# Appendix: Confinement stiffening and the bulk thermal resistance of an elastomer pad

## A.1 Premises and notation

A circular pad of radius $R$ and thickness $t$ lies between two rigid parallel plates. Cylindrical coordinates $(r,\phi,z)$ have their origin at its centre, so the unloaded pad occupies $r\le R$, $|z|\le t/2$ and has the volume $V=\pi R^2t$. An axial force $F$ brings the plates closer by $\varepsilon t$. The mean pressure $P=F/(\pi R^2)$ and the nominal strain $\varepsilon$ are positive in compression, while stress components are positive in tension. The apparent modulus is $M=P/\varepsilon$ at small strain.

The derivation rests on five premises.

1. The pad is homogeneous, isotropic, incompressible and linearly elastic, with shear modulus $G$. It is in static equilibrium without body forces or thermal stresses, and its displacement gradients are small.
2. Both faces are bonded to the plates or stick to them without slip. The rim is free of traction.
3. The pad is thin, $t\ll R$.
4. Heat conduction is steady and obeys Fourier's law without sources. The conductivity $k$ is uniform, isotropic and independent of strain and temperature. Each face is isothermal and the rim is adiabatic.
5. The loaded rim is a surface $r=a(z)$. As $\varepsilon\to0$, the bulge $a-R$ is of order $\varepsilon$ and the mean square of the slope $a'$ is of order $\varepsilon^2$.

The bulk thermal resistance $\mathcal R$ is the temperature difference between the two faces of the pad divided by the heat flow, so it contains no contact resistance. The conductance is $K=1/\mathcal R$. Without load, $\mathcal R_0=1/K_0=t/(\pi kR^2)$. The quantity sought is the fractional reduction $\delta=1-\mathcal R/\mathcal R_0$.

## A.2 Displacement and pressure in the confined layer

Let $\mathbf u$ be the displacement, $\mathbf e$ the symmetric part of its gradient, and $p$ the local pressure that enforces incompressibility. By premise 1 the stress is $\boldsymbol\sigma=-p\,\mathbf I+2G\,\mathbf e$, and the conditions of constant volume and equilibrium are

$$\nabla\cdot\mathbf u=0,\qquad \nabla p=G\,\nabla^2\mathbf u . \tag{A1}$$

Premise 2 requires $u_r=0$ and $u_z=\mp\varepsilon t/2$ at $z=\pm t/2$.

We look for an axisymmetric solution in which planes parallel to the plates stay plane, $u_z=f(z)$. The first of Eqs. (A1) reads $r^{-1}\partial_r(ru_r)=-f'$, and its solution regular on the axis is $u_r=-rf'/2$. Because $u_r$ is linear in $r$, the combination $\partial_r^2u_r+r^{-1}\partial_ru_r-u_r/r^2$ in the vector Laplacian vanishes. The equilibrium equations become

$$\frac{\partial p}{\partial r}=-\frac{G r}{2}f''',\qquad \frac{\partial p}{\partial z}=Gf'' . \tag{A2}$$

The two mixed derivatives of $p$ must agree, which gives $f''''=0$. Thus $f$ is a cubic, and the four conditions $f(\pm t/2)=\mp\varepsilon t/2$ and $f'(\pm t/2)=0$ fix it:

$$u_z=-\varepsilon\left(\frac{3z}{2}-\frac{2z^3}{t^2}\right),\qquad u_r=\frac{3\varepsilon r}{4}\left(1-\frac{4z^2}{t^2}\right). \tag{A3}$$

The material displaced by the plates moves outward with a parabolic profile. The shear strain of this field is $\partial_zu_r=-6\varepsilon rz/t^2$. Its magnitude is greatest where the rim meets the plates, and there equals

$$\gamma=\frac{3\varepsilon R}{t}. \tag{A4}$$

Small displacement gradients therefore require $\gamma\ll1$, which for a thin pad is a stronger condition than $\varepsilon\ll1$. In this field the rim bulges at mid-height by $b=3\varepsilon R/4=\gamma t/4$, so under the same condition the bulge is small compared with the thickness.

Integration of Eqs. (A2), with the constant chosen to make $p$ vanish at the middle of the rim, gives

$$p=\frac{3G\varepsilon}{t^2}\left(R^2-r^2+2z^2\right). \tag{A5}$$

On the plates $f'=0$, so the normal stress there is $-p$. The average of $R^2-r^2$ over a face is $R^2/2$, and the mean pressure on a plate is $M_0\varepsilon+3G\varepsilon/2$, where

$$M_0=\frac{3GR^2}{2t^2}. \tag{A6}$$

The field (A3), (A5) satisfies Eqs. (A1) and the conditions on the plates, but it leaves tractions on the rim, among them the shear stress $\sigma_{rz}=-6G\varepsilon Rz/t^2$. To establish $M_0$ as the thin-pad modulus with a free rim, we bound $M$ from both sides.

## A.3 Bounds on the apparent modulus

By Clapeyron's theorem the elastic energy stored in the pad is half the product of the force and the approach of the plates:

$$U=\tfrac12F\varepsilon t=\tfrac12M\varepsilon^2V=\frac{P^2V}{2M}. \tag{A7}$$

### Upper bound

The theorem of minimum potential energy states that, among divergence-free displacements obeying the conditions on the plates, the true one minimises $G\int\mathbf e:\mathbf e\,dV$. A trial displacement need not satisfy the traction condition on the rim, so Eq. (A3) is admissible. Its strains are

$$e_{rr}=e_{\phi\phi}=-\tfrac12e_{zz}=\frac{3\varepsilon}{4}\left(1-\frac{4z^2}{t^2}\right),\qquad e_{rz}=-\frac{3\varepsilon rz}{t^2},$$

and $\mathbf e:\mathbf e=6e_{rr}^2+2e_{rz}^2$. The volume averages of $(1-4z^2/t^2)^2$, $r^2$ and $z^2$ are $8/15$, $R^2/2$ and $t^2/12$. Hence

$$U\le G\varepsilon^2V\left(\frac95+\frac{3R^2}{4t^2}\right),$$

and comparison with Eq. (A7) gives

$$\frac{M}{M_0}\le1+\frac{12t^2}{5R^2}. \tag{A8}$$

### Lower bound

The theorem of minimum complementary energy applies to stress fields that are in equilibrium, leave the rim free and transmit the force $F$. Among them the true field minimises $U^*=\int\mathbf s:\mathbf s\,dV/(4G)$, where $\mathbf s$ is the stress deviator, and the minimum is $U$.

Take a smooth function $q(r)$ with $q(R)=q'(R)=0$, write $Lq=q''+q'/r$, and set

$$\sigma_{rr}=\sigma_{\phi\phi}=-q,\qquad \sigma_{rz}=zq',\qquad \sigma_{zz}=-q-\left(\frac{z^2}{2}-\frac{t^2}{24}\right)Lq . \tag{A9}$$

Since $\sigma_{rr}=\sigma_{\phi\phi}$, radial equilibrium reads $\partial_r\sigma_{rr}+\partial_z\sigma_{rz}=-q'+q'=0$. Axial equilibrium reads $r^{-1}\partial_r(r\sigma_{rz})+\partial_z\sigma_{zz}=zLq-zLq=0$. Both rim tractions vanish by the conditions on $q$. The integral of $Lq$ over a cross-section is $2\pi Rq'(R)=0$, so the transmitted force is $F=\int q\,dA$.

For this field $\mathbf s:\mathbf s=2\sigma_{rz}^2+\tfrac23(\sigma_{zz}-\sigma_{rr})^2$. Integration over the thickness gives

$$U^*=\int\left[\frac{1}{2G}\,\frac{t^3}{12}\,q'^2+\frac{1}{6G}\,\frac{t^5}{720}\,(Lq)^2\right]dA . \tag{A10}$$

Choose $q'=-CR(\rho-\rho^m)$, with $\rho=r/R$, a constant $C$ and an exponent $m>1$. For large $m$ this gradient is linear in $r$ in the interior, like that of Eq. (A5), and returns to zero in a narrow ring at the rim. Then $Lq=-C[2-(m+1)\rho^{m-1}]$. An integration by parts gives $F=-\pi\int_0^Rr^2q'\,dr$, and the three integrals needed are

$$F=\frac{\pi CR^4(m-1)}{4(m+3)},\qquad \int q'^2dA=\frac{\pi C^2R^4(m-1)^2}{2(m+1)(m+3)},\qquad \int(Lq)^2dA=\frac{\pi C^2R^2(m-1)^2}{m}.$$

By Eq. (A7), the inequality $U\le U^*$ is equivalent to $1/M\le2\pi R^2U^*/(F^2t)$. The constant $C$ cancels, leaving

$$\frac{M_0}{M}\le\frac{m+3}{m+1}+\frac{(m+3)^2}{90\,m}\,\frac{t^2}{R^2}. \tag{A11}$$

For large $m$ the right side approaches $1+2/m+mt^2/(90R^2)$. This is least at $m=6\sqrt5\,R/t$, where it equals $1+2t/(3\sqrt5\,R)$.

The bounds (A8) and (A11) both tend to unity as $t/R\to0$. The apparent modulus of the thin pad is therefore

$$M=\frac{3GR^2}{2t^2}\left[1+O\!\left(\frac tR\right)\right]. \tag{A12}$$

## A.4 Conductance of the deformed pad

The loaded pad has the thickness $h=t(1-\varepsilon)$. Its faces keep the radius $R$ because they do not slip, and its volume remains $V$ because it is incompressible. A volume $V-\pi R^2h=\varepsilon V$ thus lies in the bulge, outside the cylinder that joins the faces. The conduction problem is posed on the whole deformed body, $|z|\le h/2$ and $r\le a(z)$.

Let $\theta$ be the temperature, measured from the mean of the two face temperatures and divided by their difference. By premise 4 it is harmonic, equals $\pm1/2$ at $z=\pm h/2$, and has zero normal derivative on the rim. The divergence theorem applied to $\theta\nabla\theta$ gives

$$K=k\int|\nabla\theta|^2dV .$$

Write the linear profile as $z/h=\theta+\chi$, which defines a function $\chi$ that vanishes on both faces. Call a vector field $\mathbf j$ admissible if it is divergence-free and tangent to the rim. For such a field,

$$\int\mathbf j\cdot\nabla\chi\,dV=\oint\chi\,\mathbf j\cdot d\mathbf S=0, \tag{A13}$$

because $\chi$ vanishes on the faces and the normal component of $\mathbf j$ vanishes on the rim.

The field $\nabla\theta$ is itself admissible. When $\hat{\mathbf z}/h=\nabla\theta+\nabla\chi$ is squared and integrated, the cross term therefore drops out, and $V/h^2=K/k+\int|\nabla\chi|^2dV$. Division by $K_0/k=V/t^2$ yields

$$\frac{K}{K_0}=\frac{1}{(1-\varepsilon)^2}-\eta,\qquad \eta=\frac{t^2}{V}\int|\nabla\chi|^2dV\ge0 . \tag{A14}$$

To bound $\eta$, take any admissible $\mathbf j$ and write $\hat{\mathbf z}/h-\mathbf j=\nabla\chi+(\nabla\theta-\mathbf j)$. The field in parentheses is admissible, so by Eq. (A13) the two terms are orthogonal and their squared integrals add. It follows that

$$\eta\le\frac{t^2}{V}\int\left|\mathbf j-\frac{\hat{\mathbf z}}{h}\right|^2dV . \tag{A15}$$

## A.5 Size of the rim term

Conservation of volume makes the average of $a^2$ over the thickness equal to $R^2/(1-\varepsilon)$. Define the deviation $D(z)=a^2-R^2/(1-\varepsilon)$, so that $D'=2aa'$. For an exponent $n>2$, take

$$j_r=\frac{a'}{h}\left(1-\frac{nD}{2a^2}\right)\left(\frac ra\right)^{n-1},\qquad j_z=\frac1h\left[1-\frac{nD}{2a^2}\left(\frac ra\right)^{n-2}\right]. \tag{A16}$$

At $r=a$ these components obey $j_r=a'j_z$, so the field is tangent to the rim. Differentiation gives

$$\frac1r\frac{\partial(rj_r)}{\partial r}=\frac{na'}{ha}\left(1-\frac{nD}{2a^2}\right)\left(\frac ra\right)^{n-2}=-\frac{\partial j_z}{\partial z},$$

so it is also divergence-free. Inserting it in Eq. (A15) and integrating over each cross-section gives $\eta\le\eta_{\max}$, with

$$\eta_{\max}=\frac{t}{R^2h^2}\int_{-h/2}^{h/2}\left[\frac{n^2D^2}{4(n-1)a^2}+\frac{a^2a'^2}{n}\left(1-\frac{nD}{2a^2}\right)^2\right]dz . \tag{A17}$$

By premise 5, both terms are of order $\varepsilon^2$ at fixed $R$, $t$ and $n$. The rim term $\eta$ therefore makes no contribution to Eq. (A14) at first order in $\varepsilon$, for any rim shape that meets this premise.

To evaluate the bound we adopt the model rim

$$a^2=R^2\left[1+\frac{3\varepsilon}{2(1-\varepsilon)}\left(1-\frac{4z^2}{h^2}\right)\right]. \tag{A18}$$

It meets the plates at $r=R$, encloses the volume $V$, and agrees with the displacement (A3) to first order. To that order, $D=\tfrac12\varepsilon R^2(1-12z^2/t^2)$ and $a'=-6\varepsilon Rz/t^2$. Their mean squares over the thickness are $\varepsilon^2R^4/5$ and $3\varepsilon^2R^2/t^2$, so the leading term of Eq. (A17) is

$$\eta_{\max}\simeq\varepsilon^2\left[\frac{n^2}{20(n-1)}+\frac{3R^2}{nt^2}\right].$$

For large $n$ the bracket is least at $n=2\sqrt{15}\,R/t$. With this exponent, $nD/(2a^2)$ is of order $\gamma$, and

$$\eta_{\max}\simeq\sqrt{\frac35}\,\frac{\varepsilon^2R}{t}=\frac{\varepsilon\gamma}{\sqrt{15}}, \tag{A19}$$

with relative corrections of order $\gamma$ and $t/R$. For the model rim, the condition $\gamma\ll1$ already required by premise 1 thus makes $\eta$ small compared with $\varepsilon$.

## A.6 Reduction of the resistance under pressure

Since $\delta=1-K_0/K$, Eq. (A14) and $0\le\eta\le\eta_{\max}$ give, for $\eta_{\max}<1$,

$$1-\frac{1}{(1-\varepsilon)^{-2}-\eta_{\max}}\le\delta\le2\varepsilon-\varepsilon^2 . \tag{A20}$$

Both bounds equal $2\varepsilon$ at first order. Substituting $\varepsilon=P/M$ from Eq. (A12) gives the result, to leading order in $\gamma$ and $t/R$:

$$\boxed{\;\frac{P}{\varepsilon}=\frac{3GR^2}{2t^2},\qquad \delta=2\varepsilon=\frac{4Pt^2}{3GR^2}\;} \tag{A21}$$

The reduction consists of two equal parts. The cylinder between the faces has the conductance $\pi kR^2/h\simeq K_0(1+\varepsilon)$, so thinning supplies one part $\varepsilon$. The bulge adds its volume $\varepsilon V$ to the term $kV/h^2$ of the conductance, which supplies a further $\varepsilon K_0$ at first order.

The effect of confinement is measured against the same pad sliding freely on wider plates. That pad deforms uniformly, with $e_{zz}=-\varepsilon$ and $e_{rr}=e_{\phi\phi}=\varepsilon/2$. The condition $\sigma_{rr}=0$ gives $p=G\varepsilon$, and hence $P=-\sigma_{zz}=3G\varepsilon$. It remains a cylinder, so $\chi=0$ and $\delta=2\varepsilon=2P/(3G)$ at first order. Sticking to the plates therefore multiplies the modulus, and divides the initial slope $d\delta/dP$, by

$$\frac{M_0}{3G}=\frac{R^2}{2t^2}. \tag{A22}$$

The premises can now be stated in terms of the load. Equations (A4) and (A21) give $\gamma=2Pt/(GR)$. The volume average of the pressure (A5) is $P$ at leading order, so a solid of bulk modulus $B$ would lose the fraction $P/B$ of its volume under it. Incompressibility means that this fraction is small compared with $\varepsilon=P/M_0$. The conditions on geometry, load and stiffness in Eq. (A21) are thus

$$\frac tR\ll1,\qquad \frac{2Pt}{GR}\ll1,\qquad \frac{3GR^2}{2t^2}\ll B .$$

Within this range $\delta=2\gamma t/(3R)$ is proportional to the product of two small quantities.

## A.7 Numerical illustration

A circular elastomer film of thickness 0.2 mm and radius 10 mm lies between a power module and its heat sink and sticks to both. It is clamped at a mean pressure of 0.2 MPa. The film is a model incompressible solid with an assumed shear modulus of 0.1 MPa and an assumed conductivity of 2 W/(m K), and the following values belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Aspect ratio | $R/t$ | 50 |
| Apparent modulus | $M_0=3GR^2/(2t^2)$ | 375 MPa |
| Stiffening factor | $R^2/(2t^2)$ | 1250 |
| Nominal strain | $\varepsilon=P/M_0$ | 5.33 × 10⁻⁴ |
| Approach of the plates | $\varepsilon t$ | 107 nm |
| Greatest shear strain of the field (A3) | $\gamma=3\varepsilon R/t$ | 0.0800 |
| Bulge of the field (A3) | $b=3\varepsilon R/4$ | 0.00400 mm |
| Unloaded bulk resistance | $\mathcal R_0=t/(\pi kR^2)$ | 0.318 K/W |
| Fractional reduction | $\delta=4Pt^2/(3GR^2)$ | 0.107 % |
| Decrease in resistance | $\mathcal R_0\delta$ | 3.40 × 10⁻⁴ K/W |

Both $t/R$ and $\gamma$ are below one tenth, and the premise of incompressibility amounts to $B\gg$ 375 MPa. With $m=6\sqrt5\,R/t$, Eqs. (A8) and (A11) place $M/M_0$ between 0.9941 and 1.0010.

At the tabulated strain, numerical integration of Eq. (A17) for the rim (A18) with $n=2\sqrt{15}\,R/t$ gives $\eta_{\max}$ = 1.15 × 10⁻⁵, compared with 1.10 × 10⁻⁵ from Eq. (A19). Equation (A20) then places $\delta/(2\varepsilon)$ between 0.9889 and 0.9997. The clamping pressure lowers the bulk resistance of the model film by 0.11 %.

How much of the response to pressure does a pad lose by sticking to the plates? The figure shows the initial slope $d\delta/dP=2/M$ against $R/t$ at $G$ = 0.1 MPa: the bounds from Eqs. (A8) and (A11), the latter with $m=6\sqrt5\,R/t$, close in on the thin-pad result $4t^2/(3GR^2)$ as $R/t$ grows. A freely sliding pad keeps the slope $2/(3G)$ at every aspect ratio, which is 1250 times that of the model film at $R/t$ = 50.

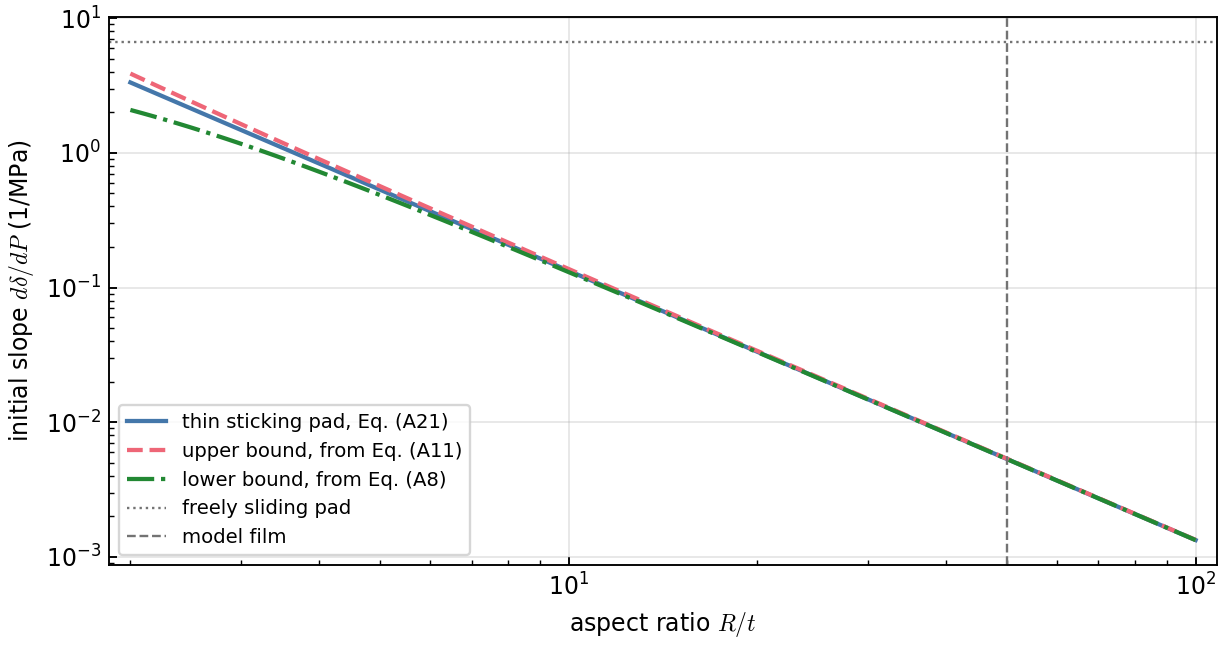

